**Surface core-level shift from d-band narrowing**

**Statement**

Let a transition metal have a rectangular d band that holds 10 electrons per atom and contains n of them, with 0 < n < 10. Let W_b be the band width in the bulk, z_b the number of nearest neighbours of a bulk atom, and z_s < z_b that of a surface atom. Under premises 1 to 6 below, the centre of the d band on the surface atom differs from the bulk centre by

C_s − C_b = (n/10 − 1/2) W_b [1 − √(z_s/z_b)]. (1)

The core-level binding energy, measured from the Fermi level, differs by the opposite amount:

ΔE_B = E_B(surface) − E_B(bulk) = −(n/10 − 1/2) W_b [1 − √(z_s/z_b)]. (2)

The surface binding energy is therefore lower than the bulk one for a band more than half full, higher for a band less than half full, and equal to it at n = 5.

**Conventions**

Orbital energies increase upwards. Binding energies are positive for occupied core levels and are counted downwards from the Fermi level E_F. A negative ΔE_B means that the surface core electron is less strongly bound than the bulk one. The subscript b denotes a bulk atom, s a surface atom, and i any atom. The number n counts both spins.

**Premises**

1. The d electrons are described by a one-electron Hamiltonian H in an orthonormal basis of five d orbitals per atom and spin. Mixing with s and p orbitals is left out.

2. The on-site block of H on atom i is C_i times the unit matrix. Hopping connects nearest neighbours, and every nearest-neighbour bond has the same length and the same three hopping energies V_σ, V_π and V_δ, at the surface as in the bulk.

3. The d density of states on each atom is replaced by a rectangle with the same area, mean and second moment.

4. Bulk and surface share one Fermi level.

5. Each layer is neutral, and the number of s and p electrons per atom is the same in every layer. The number n of d electrons per atom is then the same in every layer too.

6. The surface potential differs from the bulk potential by a value U that is constant over the extent of the d and core orbitals of the atom. The relaxation energy released when the core hole forms is the same at the surface as in the bulk.

Premise 6 makes the result an initial-state shift: it comes from the orbital energies before ionisation.

**Proof, step 1: the second moment counts neighbours**

Let |k⟩ be the eigenstates of H with energies E_k, and |i,m⟩ the five d orbitals on atom i. The density of states on atom i, normalised to one, is

p_i(E) = (1/5) Σ_m Σ_k |⟨i,m|k⟩|² δ(E − E_k).

Its mean follows from the completeness of the eigenstates:

∫ E p_i(E) dE = (1/5) Σ_m ⟨i,m|H|i,m⟩ = C_i.

The second moment about this mean is

μ_i = ∫ (E − C_i)² p_i(E) dE = (1/5) Σ_m ⟨i,m|(H − C_i)²|i,m⟩.

Inserting the complete set of d orbitals between the two factors gives

μ_i = (1/5) Σ_m Σ_j Σ_m′ |⟨i,m|H − C_i|j,m′⟩|².

The terms with j = i vanish, because the on-site block of H − C_i is zero by premise 2. For j ≠ i the constant C_i drops out, because orbitals on different atoms are orthogonal. The on-site energies of the neighbours do not enter, so the result holds even when neighbouring layers have different band centres.

What remains is a sum over bonds. For one bond, take the bond direction as the quantisation axis. The 5 × 5 hopping block is then diagonal, with entries V_σ, V_π, V_π, V_δ, V_δ. For any other choice of axes the block is obtained by an orthogonal transformation, which leaves the sum of the squares of its entries unchanged. Each bond therefore contributes the same amount t², with

t² = (V_σ² + 2V_π² + 2V_δ²)/5,

and an atom with z_i nearest neighbours has

μ_i = z_i t². (3)

**Proof, step 2: the width follows the square root of the coordination**

A rectangle of width W_i centred at C_i, with unit area, has height 1/W_i. Its second moment is

(1/W_i) ∫ (E − C_i)² dE = (1/W_i) · 2 · (W_i/2)³/3 = W_i²/12,

where the integral runs from C_i − W_i/2 to C_i + W_i/2. Equating this with (3) gives

W_i = t √(12 z_i). (4)

Since t is the same for all bonds, the ratio of surface to bulk width is

r = W_s/W_b = √(z_s/z_b) < 1. (5)

**Proof, step 3: the filling fixes the Fermi level relative to the band centre**

The rectangle holds 10 electrons, so its density of states is 10/W_i electrons per unit energy. At zero temperature the states up to E_F are filled:

n = (10/W_i) [E_F − (C_i − W_i/2)].

Solving for the Fermi level gives

E_F = C_i + (n/10 − 1/2) W_i. (6)

The condition 0 < n < 10 places E_F inside the band.

**Proof, step 4: neutrality fixes the surface band centre**

Equation (6) holds for a bulk atom and for a surface atom, with the same E_F by premise 4 and the same n by premise 5:

E_F = C_b + (n/10 − 1/2) W_b,
E_F = C_s + (n/10 − 1/2) W_s.

Subtracting the second line from the first gives

C_s − C_b = (n/10 − 1/2)(W_b − W_s).

Substituting W_s = r W_b from (5) yields (1).

**Proof, step 5: the core level follows the band centre**

By premise 6 the surface atom feels an additional potential U that is constant over its orbitals. The expectation value of a constant in a normalised orbital is that constant, so the d on-site energy and the core orbital energy ε_c both change by U. Hence

U = C_s − C_b = ε_c(surface) − ε_c(bulk).

The binding energy relative to the Fermi level is

E_B = E_F − ε_c − R,

where R is the relaxation energy. Both E_F and R are common to surface and bulk, so they cancel in the difference:

ΔE_B = −[ε_c(surface) − ε_c(bulk)] = −(C_s − C_b).

With (1) this is (2), which completes the proof.

**Origin of the sign**

Suppose that the surface band narrowed while its centre stayed at C_b. By (6) the Fermi level lies (n/10 − 1/2) W_b above that centre. If this level is still inside the narrowed band, the surface atom would hold

n₀ = 5 + (n − 5)/r

d electrons. If the level is above the narrowed band, n₀ = 10; if it is below, n₀ = 0.

For 5 < n < 10, division by r < 1 enlarges the positive difference n − 5, so n₀ > n in either possible case. The surface atom would carry surplus electrons. Neutrality requires the levels to rise until the surplus is gone, and the core level rises with them. For 0 < n < 5 the same argument gives a deficit, and the levels must fall.

**Consequences**

*Band edges.* From (6), the bottom of the band lies nW_i/10 below E_F, and the top lies (1 − n/10)W_i above it. On passing from bulk to surface the bottom rises by (n/10)(W_b − W_s), and the top falls by (1 − n/10)(W_b − W_s). Both edges approach the Fermi level. The centre moves by half the difference of these two amounts, which is again (1).

*Electron–hole symmetry.* Replacing n by 10 − n changes the sign of n/10 − 1/2. At equal W_b and equal coordination, the shift is therefore reversed in sign and unchanged in magnitude.

*Dependence on missing neighbours.* Let m = z_b − z_s be the number of missing neighbours. Multiplying and dividing by 1 + r gives

1 − r = (1 − r²)/(1 + r) = (m/z_b)/(1 + r).

As m grows, r falls and the factor 1/(1 + r) increases. The magnitude of the shift per missing neighbour thus increases with the number missing, provided n ≠ 5.

*Ratios between faces.* For two faces of the same metal, the factor (n/10 − 1/2)W_b cancels. If n ≠ 5,

ΔE_B(face 2)/ΔE_B(face 1) = (1 − r₂)/(1 − r₁),

which depends on the coordination numbers alone.

*Other band shapes.* Let the rectangle be replaced by another fixed shape that scales with the width. Its second moment is then a constant times W_i², so (5) remains valid. If the density of states is positive at the Fermi level, a given filling fixes E_F = C_i + g W_i, with one number g for bulk and surface. Step 4 then gives C_s − C_b = g W_b(1 − r). For a shape symmetric about its centre, half of the states lie below the centre, so g is positive for n > 5 and negative for n < 5. The sign rule is therefore preserved for symmetric shapes.

**Coordination numbers of the fcc faces**

In units of half the cubic lattice constant, the 12 nearest-neighbour vectors of an fcc atom are the six vectors

(1,1,0), (1,−1,0), (1,0,1), (1,0,−1), (0,1,1), (0,1,−1)

and their negatives. Consider a bulk-terminated surface with normal N. A pair ±d with d·N = 0 lies in the surface plane and is kept by a top-layer atom. A pair with d·N ≠ 0 has one member pointing outwards, and that neighbour is missing.

For N = (1,1,1), three pairs have a nonzero product, so z_s = 9.

For N = (1,0,0), four pairs have a nonzero product, so z_s = 8.

For N = (1,1,0), five pairs have a nonzero product, so z_s = 7.

The (110) face also affects the second layer. Successive layers differ by 1 in the product with (1,1,0), while the neighbour vector (1,1,0) has the product 2. It reaches two layers outwards, so a second-layer atom lacks this one neighbour and has z = 11. Equations (1) and (2) apply to that layer with z_s replaced by 11, because the derivation uses each atom's own coordination.

**Numerical illustration: Pd(111), (100) and (110)**

The three faces are taken as bulk-terminated fcc surfaces, with z_b = 12. The d-band parameters are assumed: n = 9 electrons per atom and W_b = 5 eV. The energies below are therefore results of this model for the Pd surface geometries.

Equation (4) with z_b = 12 gives W_b = 12t, so the effective hopping energy is t = 0.417 eV. In the bulk, the Fermi level lies (n/10 − 1/2)W_b = 2.00 eV above the band centre.

For a top-layer atom of the (111) face:

r = √(9/12) = 0.8660
W_s = r W_b = 4.33 eV
E_F − C_s = (n/10 − 1/2)W_s = 1.73 eV
C_s − C_b = 2.00 eV − 1.73 eV = 0.268 eV
ΔE_B = −0.268 eV

The band bottom rises by 0.603 eV and the top falls by 0.0670 eV. Half the difference reproduces the rise of the centre.

The same calculation for all layers with missing neighbours gives:

(111), top layer, z = 9: r = 0.8660, ΔE_B = −0.268 eV
(100), top layer, z = 8: r = 0.8165, ΔE_B = −0.367 eV
(110), top layer, z = 7: r = 0.7638, ΔE_B = −0.472 eV
(110), second layer, z = 11: r = 0.9574, ΔE_B = −0.0851 eV

All four shifts are negative, as required for a band more than half full. Among the top layers, the magnitude increases from (111) through (100) to (110), in the order of decreasing coordination.

Without the shift of the band centre, a top-layer atom would hold 9.62 d electrons on (111) and 9.90 on (100), instead of 9. On (110) the bulk Fermi level would lie above the top of the unshifted, narrowed band, which would then be full with 10 electrons. The upward shifts restore n = 9 in each case.

Relative to the (111) shift, the top-layer shifts are larger by the factors 1.37 for (100) and 1.76 for (110). These two factors do not depend on the assumed n and W_b. The energies themselves do: at fixed W_b, equation (2) gives ∂ΔE_B/∂n = −W_b(1 − r)/10, which for the (111) face is −67.0 meV per d electron. At fixed n, each shift is proportional to W_b.

The plot below shows ΔE_B from equation (2) against the number n of d electrons for the four layers, with W_b held at 5 eV. All four lines pass from positive to negative shifts at n = 5, and they are steeper the fewer neighbours the atom has.

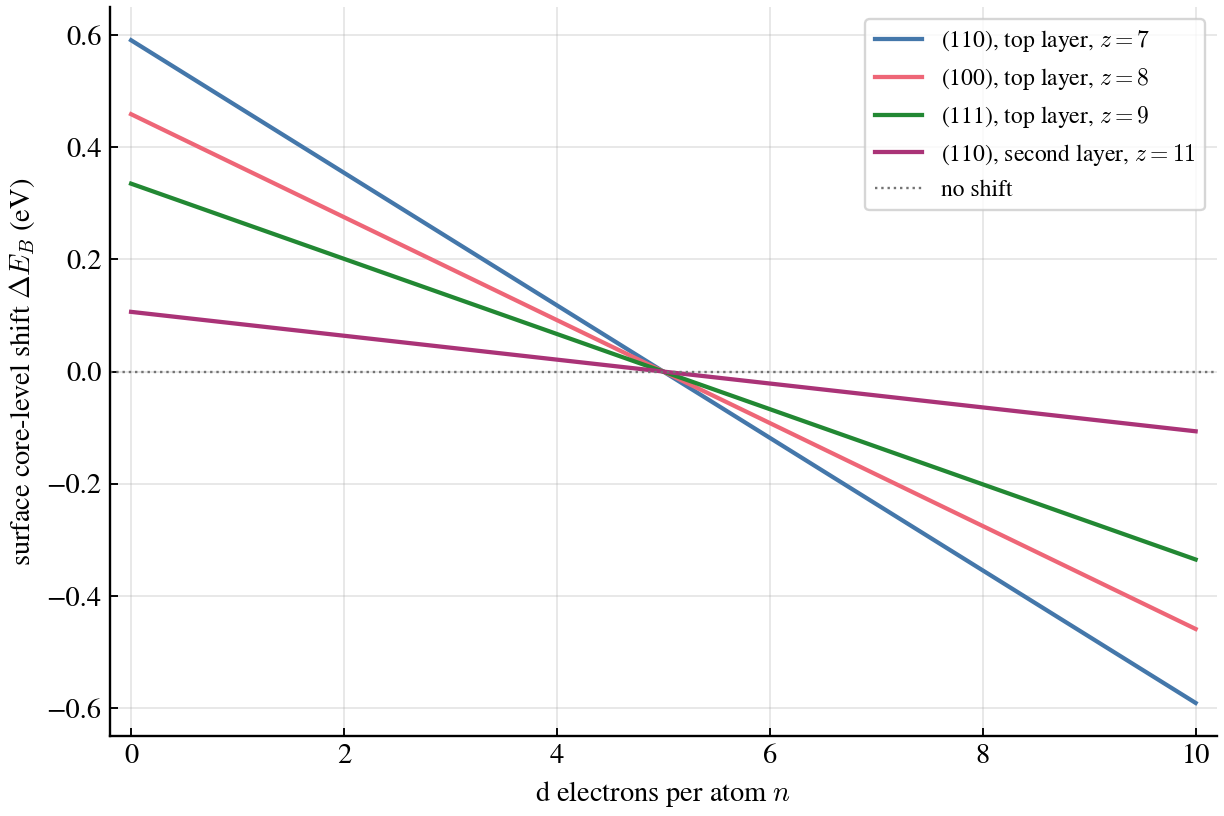

